Third-order energy of a Kohn–Sham insulator from first-order orbitals

The third derivative of the Kohn–Sham ground-state energy with respect to external parameters is fixed by the unperturbed orbitals and their first derivatives. This is the case n = 1 of the 2n+1 theorem. It is derived below for one parameter, extended to several, and evaluated for the zone-centre optical modes of a model of silicon. At each line marked "Predict", work out an answer before reading on.

1. Premises and conventions

Premise 1. The nuclei are clamped at positions that depend on a real parameter λ. The electrons fill orthonormal spin orbitals ψᵢ, one electron in each, in a finite box across which the orbitals are periodic up to a fixed phase. Neither the box nor the space of functions in which the orbitals are varied depends on λ. The indices i and j run over the occupied orbitals, so a sum over i includes spin and wave vector.

Premise 2. The energy is

E = Σᵢ ⟨ψᵢ|T + v(λ)|ψᵢ⟩ + F[ρ] + W(λ),   ρ(r) = Σᵢ |ψᵢ(r)|².   (1)

Here T is the kinetic energy operator, v the Hermitian external potential, which may be nonlocal, and W the ion–ion energy. F is the sum of the Hartree and exchange-correlation energies. It is a smooth functional of the density ρ and has no explicit dependence on λ.

Premise 3. The system is an insulator: at λ = 0 a finite gap separates the empty Kohn–Sham levels from the occupied levels below them. Occupied levels may be degenerate among themselves.

Premise 4. The potential v, the energy W and the ground state depend smoothly on λ near zero, and the linear equations of Section 4 have a unique solution.

A superscript in parentheses denotes a Taylor coefficient, with the factorial included. For any quantity X,

X(λ) = X⁽⁰⁾ + λX⁽¹⁾ + λ²X⁽²⁾ + λ³X⁽³⁾ + …,   X⁽ᵏ⁾ = (1/k!) dᵏX/dλᵏ at λ = 0.   (2)

The third derivative of the energy is therefore 6E⁽³⁾. The first three functional derivatives of F at ρ⁽⁰⁾ are called K₁(r), K₂(r,r′) and K₃(r,r′,r″), so that

F[ρ⁽⁰⁾ + δρ] = F[ρ⁽⁰⁾] + ∫K₁ δρ + (1/2)∫K₂ δρ δρ + (1/6)∫K₃ δρ δρ δρ + …   (3)

Each factor δρ takes one argument of the kernel, and all arguments are integrated over. The kernels are symmetric in their arguments. The abbreviation c.c. means the complex conjugate of the preceding term.

2. A functional that is stationary without constraints

The ground state minimises (1) among orthonormal sets of orbitals.

Predict: what must be added to E so that it becomes stationary under every small change of the orbitals, including changes that spoil orthonormality?

Each constraint needs a Lagrange multiplier. With a Hermitian matrix Λ of multipliers, define the real functional

L = E − Σᵢⱼ Λⱼᵢ (⟨ψᵢ|ψⱼ⟩ − δᵢⱼ).   (4)

Stationarity with respect to Λ returns the constraints. For the variation with respect to ⟨ψᵢ|, the chain rule turns F[ρ] into the potential δF/δρ acting on ψᵢ, and stationarity gives

H|ψᵢ⟩ = Σⱼ |ψⱼ⟩Λⱼᵢ,   H = T + v + δF/δρ.   (5)

Projecting on ⟨ψⱼ| shows that Λⱼᵢ = ⟨ψⱼ|H|ψᵢ⟩, which fixes the order of the indices. At λ = 0 we choose eigenfunctions of H⁽⁰⁾ as orbitals, so that Λⱼᵢ⁽⁰⁾ = εᵢδᵢⱼ with the Kohn–Sham levels εᵢ. On the solution the bracket in (4) vanishes, and L equals the ground-state energy at every λ.

3. The parallel-transport gauge

The coefficient of λ in ⟨ψᵢ|ψⱼ⟩ = δᵢⱼ is

⟨ψᵢ⁽⁰⁾|ψⱼ⁽¹⁾⟩ + ⟨ψᵢ⁽¹⁾|ψⱼ⁽⁰⁾⟩ = 0.   (6)

The matrix Aᵢⱼ = ⟨ψᵢ⁽⁰⁾|ψⱼ⁽¹⁾⟩ is thus anti-Hermitian.

Predict: does the energy determine A?

It does not. A unitary mixing of the occupied orbitals leaves ρ and the sum over i in (1) unchanged, because both are traces over the occupied space. The matrix exp(−λA) is unitary, since A is anti-Hermitian. Mixing with it replaces ψⱼ⁽¹⁾ by ψⱼ⁽¹⁾ − Σᵢ ψᵢ⁽⁰⁾Aᵢⱼ, which has no component in the occupied space. We may therefore impose

⟨ψᵢ⁽⁰⁾|ψⱼ⁽¹⁾⟩ = 0 for all occupied i and j.   (7)

The parallel-transport gauge is defined by requiring the overlap matrix ⟨ψᵢ⁽⁰⁾|ψⱼ(λ)⟩ to be Hermitian. At first order this makes A both Hermitian and anti-Hermitian, hence zero, so (7) is the first-order form of that gauge. No condition on higher orders will be needed.

4. The first-order equations

Expanding the density in (1) and the Hamiltonian in (5) gives

ρ⁽¹⁾(r) = Σᵢ [ψᵢ⁽⁰⁾*(r) ψᵢ⁽¹⁾(r) + c.c.],
H⁽¹⁾ = v⁽¹⁾ + ∫K₂(r,r′) ρ⁽¹⁾(r′) dr′.   (8)

H⁽¹⁾ is the self-consistent perturbation: it contains the potential of the induced density as well as the external part. The coefficient of λ in (5) is

(H⁽⁰⁾ − εᵢ)|ψᵢ⁽¹⁾⟩ + H⁽¹⁾|ψᵢ⁽⁰⁾⟩ = Σⱼ |ψⱼ⁽⁰⁾⟩Λⱼᵢ⁽¹⁾.   (9)

Predict: is Λ⁽¹⁾ diagonal, as Λ⁽⁰⁾ is?

Project (9) on an occupied ⟨ψⱼ⁽⁰⁾|. The first term gives (εⱼ − εᵢ)⟨ψⱼ⁽⁰⁾|ψᵢ⁽¹⁾⟩, which vanishes by (7). What remains is

Λⱼᵢ⁽¹⁾ = ⟨ψⱼ⁽⁰⁾|H⁽¹⁾|ψᵢ⁽⁰⁾⟩.   (10)

So Λ⁽¹⁾ is the whole occupied block of H⁽¹⁾, off-diagonal elements included. The freedom to mix the orbitals has been spent on (7) and is no longer available to diagonalise Λ.

Next apply Q = 1 − Σⱼ |ψⱼ⁽⁰⁾⟩⟨ψⱼ⁽⁰⁾|, the projector on the empty space. It commutes with H⁽⁰⁾, annihilates the right side of (9), and leaves ψᵢ⁽¹⁾ unchanged by (7). The result is the Sternheimer equation,

(H⁽⁰⁾ − εᵢ)|ψᵢ⁽¹⁾⟩ = −Q H⁽¹⁾|ψᵢ⁽⁰⁾⟩.   (11)

By Premise 3 the operator on the left is invertible in the empty space. In terms of the empty eigenfunctions ψₑ⁽⁰⁾ and their levels εₑ,

|ψᵢ⁽¹⁾⟩ = Σₑ |ψₑ⁽⁰⁾⟩ ⟨ψₑ⁽⁰⁾|H⁽¹⁾|ψᵢ⁽⁰⁾⟩/(εᵢ − εₑ).   (12)

Every denominator is at least as large in magnitude as the gap. No difference of two occupied levels appears, so degeneracies among them cause no singularity. Equations (8) and (12) form a closed linear problem for the first-order orbitals.

5. Why first order is enough

Collect the orbitals and the multipliers into one variable z, and let z(λ) be the solution. Let z̃(λ) be its Taylor polynomial of degree n, so that δz = z̃ − z is of order λⁿ⁺¹.

Predict: at what order in λ does L(z̃) first differ from the ground-state energy?

Expand L about z(λ) at fixed λ. The term linear in δz vanishes, because L is stationary in all its variables. The remainder is at least quadratic in δz:

L(z̃; λ) = E(λ) + O(λ²ⁿ⁺²).   (13)

The Taylor coefficients of the two sides therefore agree through order 2n+1. This is the 2n+1 theorem. The argument uses stationarity and does not require L to have a minimum.

For n = 1 it says that E⁽³⁾ is the coefficient of λ³ in L evaluated with

ψ̃ᵢ = ψᵢ⁽⁰⁾ + λψᵢ⁽¹⁾,   Λ̃ = Λ⁽⁰⁾ + λΛ⁽¹⁾.   (14)

These orbitals violate orthonormality at order λ². That is allowed in L, whose stationarity holds for unconstrained changes.

6. Collecting the coefficient of λ³

The functional L has four parts: the one-body energy, F, the constraint term and W. The last contributes W⁽³⁾. We take the other three in turn.

Predict: in ⟨ψ̃ᵢ|T + v|ψ̃ᵢ⟩, how can three powers of λ be shared among the bra, the operator and the ket?

The bra and the ket carry at most one power each, so the operator carries one, two or three. T and v⁽⁰⁾ drop out, and the one-body part contributes

Σᵢ [⟨ψᵢ⁽¹⁾|v⁽¹⁾|ψᵢ⁽¹⁾⟩ + (⟨ψᵢ⁽¹⁾|v⁽²⁾|ψᵢ⁽⁰⁾⟩ + c.c.) + ⟨ψᵢ⁽⁰⁾|v⁽³⁾|ψᵢ⁽⁰⁾⟩].   (15)

The density of the orbitals (14) is a polynomial of second degree in λ:

ρ̃ = ρ⁽⁰⁾ + λρ⁽¹⁾ + λ²τ,   τ(r) = Σᵢ |ψᵢ⁽¹⁾(r)|².

Predict: with δρ = λρ⁽¹⁾ + λ²τ, which terms of (3) contain λ³?

The linear term stops at λ². The quadratic term contains the cross product of λρ⁽¹⁾ and λ²τ twice, and the two copies are equal because K₂ is symmetric, which cancels the factor 1/2. The cubic term reaches λ³ with three factors λρ⁽¹⁾. Higher terms begin at λ⁴. Hence F contributes

∫K₂ ρ⁽¹⁾τ + (1/6)∫K₃ ρ⁽¹⁾ρ⁽¹⁾ρ⁽¹⁾.   (16)

The Hartree energy is quadratic in the density, so its third derivative vanishes and K₃ is the third derivative of the exchange-correlation energy alone.

In the constraint term, the zeroth order of ⟨ψ̃ᵢ|ψ̃ⱼ⟩ − δᵢⱼ vanishes by orthonormality and the first order vanishes by (6). This leaves λ²⟨ψᵢ⁽¹⁾|ψⱼ⁽¹⁾⟩. The third power of λ must come from Λ̃, and the contribution is

−Σᵢⱼ Λⱼᵢ⁽¹⁾ ⟨ψᵢ⁽¹⁾|ψⱼ⁽¹⁾⟩.   (17)

Predict: two of the terms in (15) and (16) combine into one. Which are they?

Insert the definition of τ into the first term of (16). It becomes the sum over i of the expectation value, in ψᵢ⁽¹⁾, of the induced potential ∫K₂(r,r′)ρ⁽¹⁾(r′)dr′. By (8), this potential and the v⁽¹⁾ in the first term of (15) add up to H⁽¹⁾. The sum of all parts is the third-order energy:

E⁽³⁾ = Σᵢ ⟨ψᵢ⁽¹⁾|H⁽¹⁾|ψᵢ⁽¹⁾⟩
  − Σᵢⱼ Λⱼᵢ⁽¹⁾ ⟨ψᵢ⁽¹⁾|ψⱼ⁽¹⁾⟩
  + Σᵢ (⟨ψᵢ⁽¹⁾|v⁽²⁾|ψᵢ⁽⁰⁾⟩ + c.c.)
  + Σᵢ ⟨ψᵢ⁽⁰⁾|v⁽³⁾|ψᵢ⁽⁰⁾⟩
  + (1/6)∫K₃ ρ⁽¹⁾ρ⁽¹⁾ρ⁽¹⁾
  + W⁽³⁾.   (18)

It holds under Premises 1 to 4 in the gauge (7), with Λ⁽¹⁾ given by (10). H⁽¹⁾ is self-consistent, whereas v⁽²⁾ and v⁽³⁾ are coefficients of the external potential.

7. Three checks

Predict: had the second-order orbitals been kept in (14), what would have multiplied ⟨ψᵢ⁽²⁾| at order λ³?

The one-body part supplies (T + v⁽⁰⁾)|ψᵢ⁽¹⁾⟩ + v⁽¹⁾|ψᵢ⁽⁰⁾⟩. The functional F supplies K₁ acting on ψᵢ⁽¹⁾ and the induced potential acting on ψᵢ⁽⁰⁾. The constraint supplies −εᵢ|ψᵢ⁽¹⁾⟩ − Σⱼ |ψⱼ⁽⁰⁾⟩Λⱼᵢ⁽¹⁾. Their sum is the left side of (9) minus its right side, which is zero. In the same way ⟨ψᵢ⁽³⁾| multiplies (H⁽⁰⁾ − εᵢ)|ψᵢ⁽⁰⁾⟩ = 0, while Λ⁽²⁾ and Λ⁽³⁾ multiply the first-order and zeroth-order constraints. Each omitted quantity thus multiplies an equation of lower order that is already satisfied.

Predict: what happens to (18) if a constant is added to v⁽¹⁾?

The energy changes by a term linear in λ, so E⁽³⁾ must stay the same. In (12) the constant has no matrix element between occupied and empty orbitals, so ψᵢ⁽¹⁾ and ρ⁽¹⁾ are unchanged. The first line of (18) gains the constant times Σᵢ ⟨ψᵢ⁽¹⁾|ψᵢ⁽¹⁾⟩. By (10) the second line loses the same amount, as required.

Predict: what does (18) give for one electron in two levels 0 and Δ > 0, with F = W = 0 and a perturbation λ times a real symmetric matrix with elements v₁₁, v₁₂ and v₂₂?

Equation (12) gives a first-order orbital of amplitude −v₁₂/Δ on the upper level. The first two lines of (18) then give E⁽³⁾ = v₁₂²(v₂₂ − v₁₁)/Δ². For comparison, the lower root of the secular equation is

λv₁₁ + D/2 − √(D²/4 + λ²v₁₂²) = λv₁₁ − λ²v₁₂²/D + O(λ⁴),   D = Δ + λ(v₂₂ − v₁₁).

Expanding 1/D to first order in λ yields the same coefficient of λ³.

8. Several perturbations

Let the nuclear positions depend on several parameters λ_a. Superscripts a, b, c without parentheses denote plain partial derivatives at zero, with no factorial: for example, vᵃᵇ = ∂²v/∂λ_a∂λ_b. Move along a straight line λ_a = λη_a with arbitrary real η_a. Then

v⁽¹⁾ = Σ η_a vᵃ,   v⁽²⁾ = (1/2)Σ η_a η_b vᵃᵇ,   v⁽³⁾ = (1/6)Σ η_a η_b η_c vᵃᵇᶜ,

with sums over all repeated labels, and likewise for W. Equations (8), (10) and (12) are linear, so ψᵢ⁽¹⁾ = Σ η_a ψᵢᵃ, where ψᵢᵃ solves them for the perturbation vᵃ. The same holds for ρ⁽¹⁾, H⁽¹⁾ and Λ⁽¹⁾. Substitution in (18) gives E⁽³⁾ = Σ η_a η_b η_c Ẽᵃᵇᶜ, with

Ẽᵃᵇᶜ = Σᵢ ⟨ψᵢᵃ|Hᵇ|ψᵢᶜ⟩
  − Σᵢⱼ Λⱼᵢᵇ ⟨ψᵢᵃ|ψⱼᶜ⟩
  + (1/2)Σᵢ (⟨ψᵢᵃ|vᵇᶜ|ψᵢ⁽⁰⁾⟩ + c.c.)
  + (1/6)Σᵢ ⟨ψᵢ⁽⁰⁾|vᵃᵇᶜ|ψᵢ⁽⁰⁾⟩
  + (1/6)∫K₃ ρᵃρᵇρᶜ
  + (1/6)Wᵃᵇᶜ.   (19)

Predict: is the mixed third derivative of the energy equal to 6Ẽᵃᵇᶜ?

That would require Ẽᵃᵇᶜ to be symmetric in its labels, and its first three lines need not be. Taylor's theorem gives a second expression for the same cubic polynomial, E⁽³⁾ = (1/6)Σ η_a η_b η_c ∂³E/∂λ_a∂λ_b∂λ_c. Differentiate both expressions with respect to η_a, η_b and η_c. In each, the three derivatives can be assigned to the three factors η in six ways, and therefore

∂³E/∂λ_a∂λ_b∂λ_c = Ẽᵃᵇᶜ + Ẽᵃᶜᵇ + Ẽᵇᵃᶜ + Ẽᵇᶜᵃ + Ẽᶜᵃᵇ + Ẽᶜᵇᵃ.   (20)

All six terms are kept when labels coincide, so three equal labels return 6E⁽³⁾. The first two lines of (19) turn into their complex conjugates when a and c are exchanged, and the other lines are real, so the sum (20) is real. A mixed derivative with three different labels needs three solutions of the first-order problem, one for each perturbation.

9. Illustration: the zone-centre optical modes of silicon

Symmetry. The diamond structure has two atoms, A and B, in its primitive cell. A zone-centre optical displacement shifts the B sublattice relative to the A sublattice by u = u_B − u_A. Its Cartesian components along the cube axes are our three parameters. With d the undisplaced bond length, the four bond vectors from A to B are

rₗ = (d/√3)sₗ + u,   s₁ = (1,1,1), s₂ = (1,−1,−1), s₃ = (−1,1,−1), s₄ = (−1,−1,1).

We write sₗ(x) for the x component of sₗ, and note that sₗ(x)sₗ(y)sₗ(z) = 1 for every bond. We take the ground state to have the symmetry of the displaced lattice.

Predict: which cubic terms in u can the energy contain, and does inversion symmetry forbid them?

A twofold rotation about a cube axis reverses two components of u. An invariant monomial must therefore have three even exponents or three odd ones. This excludes linear terms and leaves u_x u_y u_z as the single cubic term. Inversion through a bond centre sends u_A to −u_B and u_B to −u_A, so it leaves u unchanged and forbids nothing. The threefold rotations make the quadratic term isotropic. The energy per primitive cell is thus

E = E⁽⁰⁾ + (1/2)μω²|u|² + Φ u_x u_y u_z + O(u⁴).   (21)

Here μ is the reduced mass of the two atoms, ω the optical frequency, and Φ = ∂³E/∂u_x∂u_y∂u_z the cubic coupling. The sign of Φ refers to the orientation of the sₗ given above.

The model. Give each atom four orthonormal hybrid orbitals, one for each bond, and treat them as a fixed basis. The operator T + v has the element −γ between different hybrids of one atom and −tₗ between the two hybrids of bond l; its other elements are zero. The density is the set of hybrid occupations ρₗ, both spins counted, and integrals become sums over hybrids. Per primitive cell,

tₗ = t₀(d/|rₗ|)²,   W = Σₗ w₀(d/|rₗ|)⁶,
F = Σ f(ρₗ) over the eight hybrids,   f(ρ) = (U/2)(ρ − 1)² − Cρ^(4/3).

All six parameters are assumed: d = 2.4 Å, t₀ = 4.0 eV, γ = 1.5 eV, w₀ = 2.5 eV, U = 8.0 eV and C = 3.0 eV. The resulting Φ is the model's and is not a measured property of silicon.

As the box we take the eight-atom cube of edge a₀ = 4d/√3, with orbitals that change sign across it. The allowed wave vectors are the four L points k = (π/a₀)sₘ, each of weight 1/4. The Bloch phase along the undisplaced bond l is (π/4)sₘ·sₗ, which is 3π/4 for l = m and −π/4 otherwise. After the common phase is absorbed into the B hybrids, a sign σₗ remains, equal to −1 for l = m and +1 otherwise.

Inversion makes the two occupations of a bond equal. The sums (p = +1) and differences (p = −1) of the A and B hybrids then separate H into real 4 × 4 blocks:

diagonal elements −pσₗtₗ + f′(ρₗ),   off-diagonal elements −γ.   (22)

At u = 0 all ρₗ equal 1. Apart from the common constant f′(1), each block has the levels γ − pt₀, twice, and −γ ± √((t₀ + pγ)² + 3γ²). The eight electrons per cell fill the three lowest levels for p = +1 and the lowest for p = −1. The gap among the allowed states is 4.61 eV, so Premise 3 holds. The occupation ρₗ is the sum of the squared l components of the four occupied unit vectors, averaged over the L points; the factor 2 for spin cancels the factor 1/2 for the share of each atom.

The perturbations. Differentiating the powers of |rₗ| at u = 0 gives

tₗˣ = −2t₀sₗ(x)/(√3 d),   tₗʸᶻ = 8t₀sₗ(x)/(3d²),
tₗˣʸᶻ = −16t₀/(√3 d³),   Wˣʸᶻ = −640w₀/(√3 d³),   (23)

with the other components following by permutation of the axes. Each derivative of v is diagonal in (22), with elements −pσₗ times the corresponding derivative of tₗ. The kernels are diagonal too, with K₂ = f″(1) = U − 4C/9 and K₃ = f‴(1) = 8C/27.

Predict: how many unknowns does the self-consistency condition (8) contain here?

It contains one. The twofold rotation about x preserves u_x and exchanges bond 1 with 2 and bond 3 with 4. The one about y reverses u_x and exchanges bond 1 with 3 and bond 2 with 4. Hence ρₗˣ = νsₗ(x), and the threefold rotations give the same amplitude ν for y and z.

Let ν₀ be the amplitude that (12) gives for vˣ alone, and χ the amplitude per unit strength of a diagonal potential with the pattern sₗ(x). Then (8) reads ν = ν₀ + χK₂ν, so that

ν = ν₀/(1 − χK₂).   (24)

The sums (12) give ν₀ = −0.00561 Å⁻¹ and χ = −0.0288 eV⁻¹, and hence ν = −0.00471 Å⁻¹. This fixes Hˣ, Hʸ and Hᶻ, and through (10) and (12) the multipliers and the first-order orbitals.

The cubic coupling. The twofold rotations carry the four L points into one another and preserve u_x u_y u_z, so the four points contribute equally. At the point m = 1, the mirror planes that exchange two axes make the six terms of (20) equal. Thus Φ = 6Ẽˣʸᶻ, with the orbital sums taken over the four occupied vectors at that point and doubled for spin. The fifth line of (19) contributes 8K₃ν³ to Φ. The six lines give, in eV/Å³:

Line 1, first-order Hamiltonian: 0.0564
Line 2, multipliers: −0.0575
Line 3, second derivative of v: 1.22
Line 4, third derivative of v: 19.2
Line 5, exchange-correlation kernel: −7.42 × 10⁻⁷
Line 6, ion–ion energy: −66.8

Their sum is Φ = −46.4 eV/Å³. The ion–ion term is the largest in magnitude and makes Φ negative. By (21), a small displacement along (1,1,1), which stretches bond 1, then costs less energy than the opposite displacement.

Predict: how can Φ be found from total energies, without any first-order orbital?

For u = q(1,1,1), the part of (21) that is odd in q begins with Φq³. Therefore Φ = [E(q) − E(−q)]/(2q³) + O(q²). Diagonalising the blocks (22) at all four L points and iterating the occupations to self-consistency at q = ±0.005 Å gives −46.4 eV/Å³. The relative difference from the result of (20) is 6 × 10⁻⁵.

How does the estimate from total energies depend on the size of the displacement? The plot shows [E(q) − E(−q)]/(2q³) against q, with the six model parameters held fixed, and a horizontal line at the value Φ = −46.4 eV/Å³ from (20). The estimate approaches this line as q goes to zero and falls below it by the O(q²) term as q grows, whereas the first-order orbitals give the limit directly, with no step to choose.

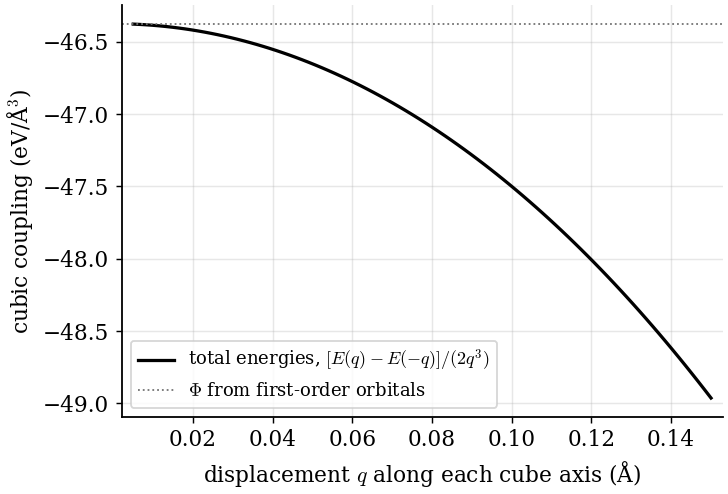

The coupling matrix element. In a crystal of N such cells, each component of u is an oscillator of mass Nμ. With the phonon annihilation operators b_x, b_y and b_z,

u_x = u₀(b_x + b_x†)/√N,   u₀ = √(ħ/(2μω)),

and likewise for y and z. The cubic energy NΦ u_x u_y u_z becomes

(g/√N)(b_x + b_x†)(b_y + b_y†)(b_z + b_z†),   g = Φu₀³.

Its matrix element between the vibrational ground state and the state with one phonon in each of the three modes is g/√N. Take an atomic mass of 28.085 amu, so that μ is half of it, and take ω from the compiled optical wavenumber of silicon, 517 cm⁻¹ (Ioffe Institute). Then u₀ = 0.0482 Å, and the model's cubic coupling gives g = −5.19 meV.